**Attachment instability of a current-carrying source column**

A remote plasma source carries a discharge in C₂F₆. In the model column treated here, attachment removes electrons and leaves F⁻, and its frequency rises with the electron temperature T_e. At fixed current density a local fall in electron density raises the heating per electron. The column is unstable when the resulting extra attachment outweighs the extra ionization and the direct effect of having fewer electrons.

**The model and its conventions**

Let n be the electron density, n₋ the F⁻ density and e the positive elementary charge. Write θ = k_B T_e for the electron temperature in energy units. The subscript 0 marks the uniform steady state, and

u = n/n₀, τ = θ/θ₀.

The ionization and attachment frequencies per electron are ν_i τ^I and ν_a τ^A. The symbols ν_i and ν_a without a factor therefore denote steady-state values. The energy loss per electron and unit time is Λτ^ℓ with ℓ > 0. The exponents are logarithmic slopes; for example, A = d ln(attachment frequency)/d ln T_e.

Detachment occurs in collisions of F⁻ with neutrals, at a frequency ν_d per negative ion that does not depend on T_e. The electron balance is

dn/dt = ν_i τ^I n − ν_a τ^A n + ν_d n₋. (1)

No electron-flux term appears in (1). The perturbation varies along the current, the ions are immobile, and the plasma is quasineutral. Conservation of charge then makes the electron current density j the same at every position along the column, so the electron flux j/e has no divergence.

In the steady state, u = τ = 1 and (1) gives

ν_d n₋ = (ν_a − ν_i) n₀. (2)

Detachment thus closes the balance, and a positive detachment source requires ν_a > ν_i.

The F⁻ density is frozen at its steady value. This follows in the limit r = n₀/n₋ → 0 at fixed ν_i and ν_a. To see this, let F⁻ be lost by detachment and by recombination with positive ions. Its steady gain is ν_a n₀ and its detachment loss is (ν_a − ν_i)n₀, so recombination removes the remaining ν_i n₀. Divided by n₋, these three terms are rν_a, r(ν_a − ν_i) and rν_i. For a bounded change of the plasma state, the fractional change of n₋ over any fixed time is therefore proportional to r and vanishes in the limit.

With a constant electron mobility μ, the field is E = j/(eμn). The heating per unit volume is jE = j²/(eμn), and the heating per electron is j²/(eμn²). The electron energy density is (3/2)nθ, and its balance is

d[(3/2)nθ]/dt = j²/(eμn) − nΛτ^ℓ. (3)

Here Λτ^ℓ includes the energy spent in ionization and excitation and the kinetic energy carried away by attached electrons. Electrons released by ionization or detachment start with zero kinetic energy. In the steady state j²/(eμn₀²) = Λ.

The result to be derived is that the column is unstable if

**ν_a[(2/ℓ)A − 1] > ν_i[(2/ℓ)I − 1].** (4)

It is convenient to name the difference of the two sides:

γ = ν_a[(2/ℓ)A − 1] − ν_i[(2/ℓ)I − 1]. (5)

**A model column in numbers**

The current density is given as 6 mA/cm². The other parameters are assumed: n₀ = 10¹⁰ cm⁻³, μ = 3 × 10⁵ cm²/(V s), θ₀ = 3 eV, ν_i = 10⁵ s⁻¹, ν_a = 5 × 10⁵ s⁻¹, I = 5, A = 3 and ℓ = 3. All numerical results below belong to this model column and are not measured properties of C₂F₆.

The steady field is E = 12.5 V/cm, and the heating per electron is Λ = 4.67 × 10⁷ eV/s. Equation (5) gives γ = 2.67 × 10⁵ s⁻¹, which is positive. Condition (4) is met.

**First derivation: a potential for finite density changes**

This route lets the electron temperature follow the density without delay and keeps the resulting density equation nonlinear.

*Step 1: eliminate the temperature.* Setting the left side of (3) to zero and dividing by n gives

j²/(eμn₀²u²) = Λτ^ℓ.

The steady relation j²/(eμn₀²) = Λ reduces this to u⁻² = τ^ℓ, hence

τ = u^(−2/ℓ). (6)

A fall in density raises the temperature because ℓ is positive. The heating per electron contains n⁻²: one power comes from the field and the other from the drift velocity.

*Step 2: obtain one equation for the density.* Insert (2) and (6) into (1) and divide by n₀:

du/dt = F(u),
F(u) = ν_i u^p − ν_a u^q + ν_a − ν_i, (7)

with p = 1 − (2/ℓ)I and q = 1 − (2/ℓ)A. The steady state is u = 1, where F = 0.

*Step 3: construct the potential.* Define

V(u) = −∫₁ᵘ F(w) dw.

Then dV/du = −F, and along any solution of (7)

dV/dt = (dV/du)(du/dt) = −F² ≤ 0.

The density therefore moves downhill in V. At the steady state the slope of V is zero and its curvature is

V″(1) = −F′(1) = −(pν_i − qν_a).

Substituting p and q gives

F′(1) = ν_i[1 − (2/ℓ)I] − ν_a[1 − (2/ℓ)A] = γ,

so V″(1) = −γ.

*Step 4: read off the stability.* If γ > 0, the steady state is a strict local maximum of V. A small displacement to either side moves farther away, so the state is unstable. If γ < 0, it is a strict local minimum and small displacements decay. The condition γ > 0 is (4), which completes the first derivation.

*Where a density dip leads.* The potential also determines the fate of a finite dip. Take I > A > ℓ/2, so that p < q < 0. The derivative of F is

F′(u) = u^(q−1)[−qν_a + pν_i u^(p−q)].

Since p − q is negative, u^(p−q) falls steadily as u rises. Its coefficient pν_i is negative, so the bracket rises steadily from −∞ to the positive value −qν_a. F′ thus changes sign once, and F has a single minimum.

When γ > 0, F rises through zero at u = 1, so this minimum lies below u = 1 and has F < 0. As u → 0 the term ν_i u^p dominates and F → +∞. There is consequently one further zero u_d between 0 and 1. F is negative between u_d and 1 and positive below u_d, so a dip that starts between these zeros approaches u_d.

For the model column u_d = 0.399. The electron temperature there, from (6), corresponds to θ = 5.53 eV. This is a steady state of the model with F⁻ held frozen.

The uniform state sits on a hilltop of V(u), and a density dip runs down from it into the valley at u_d, beyond which the potential climbs steeply towards small u. The curve is drawn for the model column, with ν_i = 10⁵ s⁻¹, ν_a = 5 × 10⁵ s⁻¹, I = 5, A = 3 and ℓ = 3 held fixed.

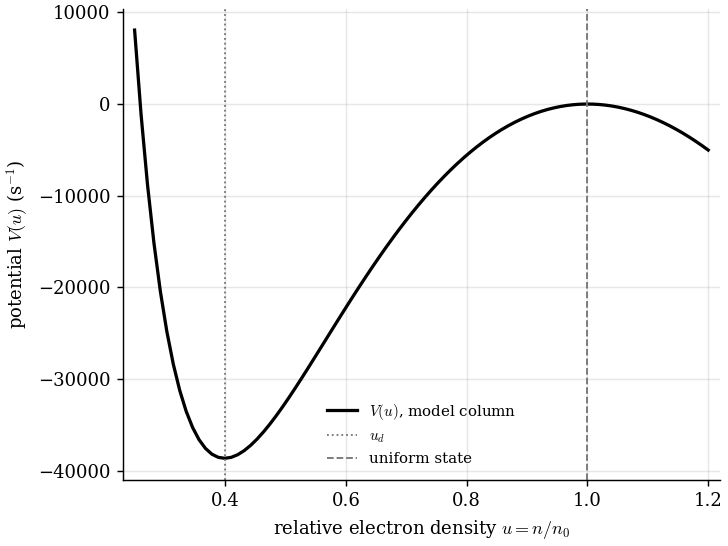

The time for a dip to deepen follows by integrating (7):

t = ∫ du/[−F(u)],

with the smaller density as the lower limit. From u = 0.99 to u = 0.9 the model column takes 8.50 μs. The linear law u − 1 ∝ exp(γt) gives 8.63 μs for the same interval.

**Second derivation: the determinant of the coupled balances**

This route keeps the electron heat capacity and treats density and temperature as two dynamical variables. It starts from (1)–(3) and does not use relation (6).

*Step 1: linearise the electron balance.* Write u = 1 + x and τ = 1 + y with small x and y. Define

a = ν_i − ν_a, b = Iν_i − Aν_a.

The frozen detachment source has no perturbation. To first order, (1) gives

dx/dt = ax + by. (8)

*Step 2: linearise the energy balance.* The energy density is (3/2)n₀θ₀uτ, whose fractional perturbation is x + y. On the right side of (3), the heating per volume varies as u⁻¹ and the loss per volume as uτ^ℓ. Both equal n₀Λ in the steady state, so their difference changes by

n₀Λ(−x) − n₀Λ(x + ℓy) = −n₀Λ(2x + ℓy).

Define the energy relaxation frequency κ = 2Λ/(3θ₀). Division by (3/2)n₀θ₀ gives

dx/dt + dy/dt = −κ(2x + ℓy).

Subtracting (8) leaves

dy/dt = −(2κ + a)x − (ℓκ + b)y. (9)

*Step 3: find the growth rates.* Seek solutions of (8) and (9) proportional to exp(st). The coefficient matrix has trace

S = a − b − ℓκ

and determinant

D = −a(ℓκ + b) + b(2κ + a) = κ(2b − ℓa).

The products ab cancel. Since

a − (2/ℓ)b = ν_i[1 − (2/ℓ)I] − ν_a[1 − (2/ℓ)A] = γ,

the determinant is D = −ℓκγ, and the characteristic equation is

s² − Ss − ℓκγ = 0. (10)

*Step 4: read off the stability.* The product of the two roots is −ℓκγ. With ℓ and κ positive, γ > 0 makes this product negative. The roots are then real and of opposite sign, and the positive one is a growing disturbance. Condition (4) is therefore sufficient for instability at every positive κ, whether the temperature responds quickly or slowly. This completes the second derivation.

The positive root is

s₊ = [S + √(S² + 4ℓκγ)]/2. (11)

For the model column κ = 1.04 × 10⁷ s⁻¹ and s₊ = 2.70 × 10⁵ s⁻¹. Dividing (10) by ℓκ and letting κ → ∞ at fixed s gives s = γ, the growth rate of the first derivation.

*The converse.* If γ < 0, the product of the roots is positive, and both roots have negative real parts when S < 0. This requires

ℓκ > ν_a(A − 1) − ν_i(I − 1). (12)

Under (12), the steady state is linearly stable for γ < 0 and unstable for γ > 0. If γ < 0 but S > 0, the coupled balances have a growing disturbance that the first route cannot contain, because that route removes the delay of the temperature. The model column satisfies (12).

*The shape of the growing disturbance.* Equation (8) gives

y/x = (s₊ − a)/b. (13)

The steady balance requires a < 0, and γ = a − 2b/ℓ > 0 then requires b < 0. The numerator in (13) is positive and the denominator negative, so density and temperature change in opposite directions. A growing dip is a hot region in which attachment gains more than ionization. For the model column y/x = −0.670, while the instantaneous relation (6) gives −2/ℓ = −0.667.

**What the criterion says about attachment**

Attachment that rises with T_e does not by itself ensure γ > 0. If I > ℓ/2 and 0 < A ≤ ℓ/2, the first term of (5) is zero or negative and the second lowers γ further, so γ < 0. If both A and I exceed ℓ/2, condition (4) becomes

ν_a/ν_i > (I − ℓ/2)/(A − ℓ/2).

For the assumed exponents this threshold is 2.33, and the model column has ν_a/ν_i = 5. If the two exponents are equal, (5) reduces to γ = (ν_a − ν_i)[(2/ℓ)A − 1]. Since ν_a > ν_i, the condition is then A > ℓ/2.

**What each route assumes**

Both routes assume:

- a fixed current density carried by electrons, with constant mobility, immobile ions and quasineutrality;
- frozen F⁻, with a detachment source independent of n and T_e that closes the steady balance;
- a fixed gas density and composition, so that the electron frequencies depend on T_e alone;
- disturbances along the current that are long enough for electron diffusion and gradients of the electron energy flux to be omitted;
- no electron losses other than attachment, and an energy loss per electron that rises with T_e.

The first route further assumes that the electron energy balance holds at every instant. Its local criterion needs the exponents at the steady state. Its statements about finite dips need the power laws to hold over the whole range of temperature covered.

The second route further assumes small disturbances and needs the exponents at the steady state alone. It allows any positive energy relaxation frequency. For this it uses the energy density (3/2)nθ and zero initial kinetic energy of released electrons. Condition (4) is sufficient for instability without (12); condition (12) is needed for the converse.